## Which radius do I use for 50 eV Si self-recoils in a hard-sphere model?

**Question.** A Si recoil with kinetic energy $E$ = 50 eV moves through Si, whose atoms are at rest. I describe the repulsion between two atoms at centre distance $r$ by the Born–Mayer form

$$V(r)=A\,e^{-r/b},$$

with assumed parameters $A$ = 2500 eV and $b$ = 0.22 Å. I want to replace the atoms by hard spheres that touch at the centre distance $R$ where a head-on collision turns round. Setting $V(R)$ = 50 eV gave me $R$ = 0.861 Å.

I also assume an atomic density $n$ = 5 × 10²² cm⁻³ and a sharp displacement threshold $T_d$ = 15 eV: a struck atom leaves its site if it receives more than $T_d$.

1. Is my $R$ right, and what is the collision cross-section?
2. How are the recoil energies distributed, and what fraction of collisions displaces an atom?
3. What are the mean free path and the mean energy loss per unit length?
4. What does the sphere model change compared with the Born–Mayer potential itself?

---

## Answer

Your $R$ is too small, because only half of the 50 eV can be turned into potential energy. With the correct energy, the model gives:

- centre distance at contact: $R$ = 1.01 Å
- cross-section: $\sigma$ = 3.22 Å²
- recoil spectrum: uniform from 0 to 50 eV
- displacing fraction: 0.700
- mean free path: 6.20 Å
- mean energy loss per length: 4.03 eV/Å

I treat the collisions as classical, elastic and binary, with target atoms that are free and initially at rest. The numbers belong to this model with your assumed parameters.

### 1. The energy available for the approach

Let the projectile have mass $M_1$ and speed $v$, and the target mass $M_2$. The centre of mass moves at $M_1v/(M_1+M_2)$. Momentum conservation keeps that motion going, so its kinetic energy cannot become potential energy. What remains is the energy of relative motion,

$$E_c=\frac{M_1v^2}{2}-\frac{M_1+M_2}{2}\left(\frac{M_1v}{M_1+M_2}\right)^2=\frac{M_2}{M_1+M_2}\,E .$$

For a self-recoil I take $M_1=M_2$, which gives $E_c=E/2$ = 25 eV. At the turning point of a head-on collision both atoms move forward at $v/2$. Together they still carry the other half of $E$ as kinetic energy.

### 2. The contact distance and the cross-section

At the head-on turning point the relative speed is zero, so $V(R)=E_c$:

$$A\,e^{-R/b}=E_c\quad\Longrightarrow\quad R=b\ln\frac{A}{E_c}=b\ln\frac{A}{E/2},$$

where the last form holds for equal masses. The Born–Mayer potential has the finite height $A$ at $r=0$, so a turning point at positive $R$ requires $E_c<A$. Here 25 eV is below 2500 eV, and

$R$ = (0.22 Å) × ln(2500 eV / 25 eV) = 1.01 Å.

$R$ is the distance between centres at contact. Each of the two equal spheres therefore has radius $R/2$ = 0.507 Å.

Let $p$ be the impact parameter, the distance by which the centres would miss each other on straight paths. The spheres collide if $p<R$, so the cross-section is the area of a disc of radius $R$:

$\sigma=\pi R^2$ = π × (1.01 Å)² = 3.22 Å².

Using $E$ in place of $E_c$ lowers $R$ by $b\ln(E/E_c)$ = 0.152 Å. It multiplies the cross-section by 0.722.

### 3. Energy transfer between the spheres

An elastic collision turns the relative velocity through an angle $\theta$ without changing its magnitude $v$. The relative velocity then changes by $2v\sin(\theta/2)$, and the target receives the momentum $2\mu v\sin(\theta/2)$, where $\mu=M_1M_2/(M_1+M_2)$. Its recoil energy is

$$T=\frac{[2\mu v\sin(\theta/2)]^2}{2M_2}=T_m\sin^2\frac{\theta}{2},\qquad T_m=\frac{4M_1M_2}{(M_1+M_2)^2}\,E .$$

For equal masses $T_m=E$, so a head-on collision hands over all 50 eV.

For smooth spheres, let $\alpha$ be the angle between the incoming relative velocity and the line of centres at contact. Geometry gives $p=R\sin\alpha$. The velocity component along the line of centres is reversed, so $\theta=\pi-2\alpha$ and $\sin(\theta/2)=\cos\alpha$. Hence

$$T=T_m\cos^2\alpha=T_m\left(1-\frac{p^2}{R^2}\right).$$

### 4. The recoil spectrum

The area belonging to impact parameters between $p$ and $p+dp$ is $2\pi p\,dp=\pi\,d(p^2)$. Since $T$ is linear in $p^2$, equal areas correspond to equal energy intervals:

$$\frac{d\sigma}{dT}=\frac{\pi R^2}{T_m},\qquad 0<T<T_m .$$

Here $d\sigma/dT$ is taken as positive. Dividing by $\sigma$ gives the probability density $1/T_m$, which is uniform. Its value here is 1/(50 eV) = 0.0200 eV⁻¹.

The fraction of collisions that transfers more than $T_d$ is

$1-T_d/T_m$ = 1 − (15 eV)/(50 eV) = 0.700.

The displacement cross-section is this fraction of $\sigma$, or 2.26 Å².

### 5. Mean free path and energy loss

Now take the target centres to be randomly placed with density $n$, and let the projectile lose energy in these collisions alone. In a path element $dx$ the probability of a hit is $n\sigma\,dx$. The mean free path is therefore

$\lambda=1/(n\sigma)$ = 1/[(0.0500 Å⁻³) × (3.22 Å²)] = 6.20 Å.

The mean of a uniform spectrum that starts at zero is half its maximum, so a collision transfers $E/2$ = 25 eV on average. Multiplying by the number of hits per unit length gives

$$-\frac{dE}{dx}=n\sigma\frac{E}{2}=\frac{\pi}{2}\,n\,b^2E\,\ln^2\frac{A}{E/2}.$$

At 50 eV this is (25 eV)/(6.20 Å) = 4.03 eV/Å. It is the mean rate at that energy. The projectile slows down in steps, so $R$ has to be recalculated after each collision:

| $E$ (eV) | $R$ (Å) | $\sigma$ (Å²) | $\lambda$ (Å) | $-dE/dx$ (eV/Å) |
|---:|---:|---:|---:|---:|
| 100 | 0.861 | 2.33 | 8.59 | 5.82 |
| 50 | 1.01 | 3.22 | 6.20 | 4.03 |
| 25 | 1.17 | 4.27 | 4.69 | 2.67 |

Each halving of $E$ adds 0.152 Å to $R$. The value in your question is the correct contact distance for a projectile with twice your energy.

The slower projectile collides more often per unit length but loses less energy per unit length. To see why, write $L=\ln[A/(E/2)]$. The derivative of $E L^2$ with respect to $E$ is $L(L-2)$, which is positive when $L$ exceeds two, that is, for $E/2<A/e^2$ = 338 eV. All three energies in the table satisfy this condition.

### 6. What the spheres change

The sphere model takes its radius from the head-on collision. For other impact parameters, the Born–Mayer deflection follows from conservation of energy and angular momentum in the relative motion:

$$\theta=\pi-2p\int_{r_0}^{\infty}\frac{dr}{r^2\sqrt{1-V(r)/E_c-p^2/r^2}} .$$

The closest distance $r_0$ is where the square root vanishes. Define $w=V(r_0)/E_c$, so that $p=r_0\sqrt{1-w}$, and substitute $r=r_0/\cos^2\varphi$. This removes the singularity at $r_0$:

$$\theta=\pi-4\sqrt{1-w}\int_0^{\pi/2}\frac{\cos\varphi\,d\varphi}{\sqrt{G(\varphi)}},$$

$$G(\varphi)=(1-w)(1+\cos^2\varphi)+w\,\frac{1-e^{-(r_0/b)\tan^2\varphi}}{\sin^2\varphi}.$$

The transfer is again $T=E\sin^2(\theta/2)$. Two impact parameters show the difference.

**At the displacement threshold.** The spheres transfer exactly $T_d$ at

$p_d=R\sqrt{1-T_d/E}$ = 0.848 Å.

For the same $p$, the Born–Mayer atoms approach to $r_0$ = 1.17 Å and transfer 15.5 eV. This differs from the spheres' 15 eV by less than a tenth.

**At the edge of the spheres.** For $p=R$ = 1.01 Å the spheres graze and transfer nothing. The Born–Mayer atoms approach to $r_0$ = 1.25 Å and transfer 8.99 eV, which is below your displacement threshold.

The Born–Mayer repulsion is positive at every finite distance, so it also deflects projectiles with $p>R$. The sphere model counts all of those encounters as misses. Its finite $\sigma$ and $\lambda$ therefore refer to sphere contacts, and its uniform spectrum omits the recoils produced outside the disc of radius $R$.

How does the energy transfer differ between the two models across all impact parameters? The transferred energy $T$ is plotted against $p$ for $E$ = 50 eV, with $A$ = 2500 eV and $b$ = 0.22 Å held fixed. The Born–Mayer curve lies below that of the spheres in nearly central collisions, crosses it before the displacement threshold is reached, and continues smoothly beyond $R$, where the spheres transfer nothing.

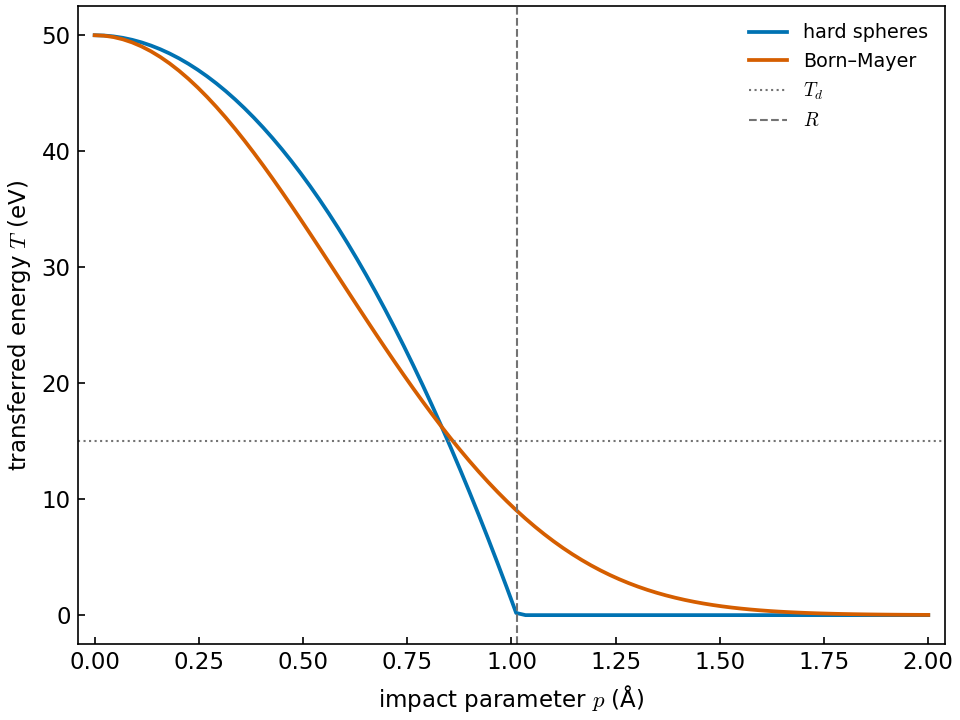

